Two electrons share one orbital, and that orbital isn't yet the best one. We improve it by adding a little of an empty orbital: occupied plus $s$ times virtual, then normalize. This is a two-orbital model with chosen integrals, not a molecule, so we can follow every term.

How large should $s$ be? One recipe asks a small configuration interaction, a CI. Mix the starting determinant with its single excitation, find the lowest energy, and take the admixture $t$ that this mixture proposes. Then turn the orbital by that amount.

I want to measure what this recipe overlooks, once as an area and once as a length.

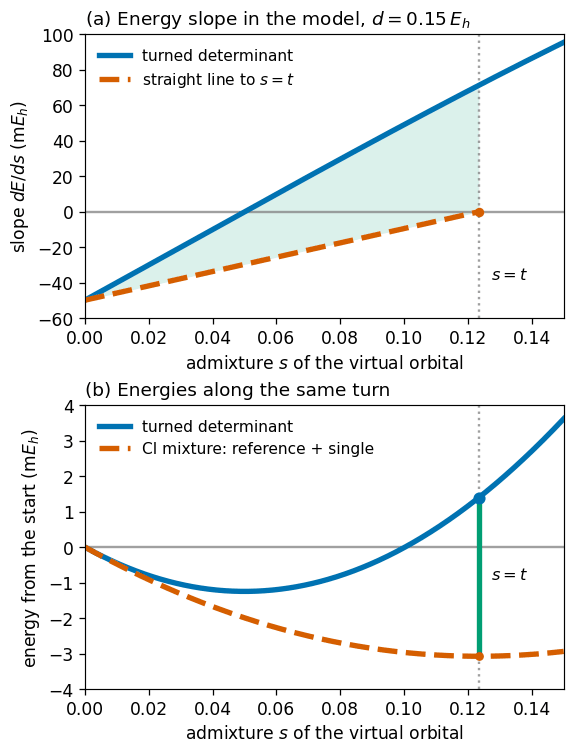

Start in the upper panel, with the teal region. Its height is a slope, energy per unit of $s$; its width is an admixture, a pure number. So its area is an energy.

It is nearly a triangle. The upright side, on the dotted line, is about 70 m$E_h$ high, and the width is 0.123. Half the product is 4.3 m$E_h$. The blue edge bows upward slightly, so the true area is a little larger.

Now go down to the teal bar in the lower panel. Read its two ends and subtract, minding the signs. Please do it before I go on.

You have the same energy, within what we can read. For the blue curve the reason is plain calculus: adding up its slope gives its change in energy. The dashed line needs one more step. In the CI, the cross term between reference and single appears twice in the energy expectation value, and that sets the initial slope. In the eigenvalue equation it appears only once. So the CI energy at $t$ is half the initial slope times $t$: exactly the signed area of the triangle between the dashed line and zero. Between the two ends, that line is only close to the derivative of the dashed curve below; at $s=t$ the accumulated energy agrees exactly.

So area and bar both measure the gap between what the CI promises and what the turned determinant delivers. Look at which side of zero the blue dot lies: the full step has cost energy.

What fills the gap? Go back to the left edge of the upper panel. Both lines start near $-50$ m$E_h$, and both climb to zero, but over different distances. Find the blue crossing and divide 50 by its $s$: the steepness is about 1000 m$E_h$. For the dashed line, 50 divided by 0.123 gives about 400. The difference is 600.

To leading order, that difference is four times a single integral. Call it $K$, the exchange integral between the two orbitals. We have just read it from two slopes: about 150 m$E_h$.

Why should exchange appear here? Turn an orbital that holds two electrons, and both electrons turn. Before normalization, the new determinant contains the reference with weight 1, the single excitation in proportion to $s$, and the double excitation with coefficient $s^2$. The CI space has no double. But the double couples to the reference through $K$, and their interference contributes, to leading order,

$$2Ks^2 .$$

Put in $s=0.123$ and $K=150$ m$E_h$: you get 4.5 m$E_h$. Compare that with your bar.

Notice the square. A freely mixed double excitation could choose a negative coefficient and lower the energy. Here the coefficient is tied to the orbital turn. With real orbitals, turn left or turn right, $s^2$ stays positive, and so does the cost, because $K$ is positive. Make $s$ imaginary, and the same term changes sign.

That gives the teal region a physical name. It is, almost entirely, the interference with a double excitation that the CI never included, although every turned determinant carries it. In the upper panel it makes the slope rise faster; in the lower panel it has become a distance between two energies.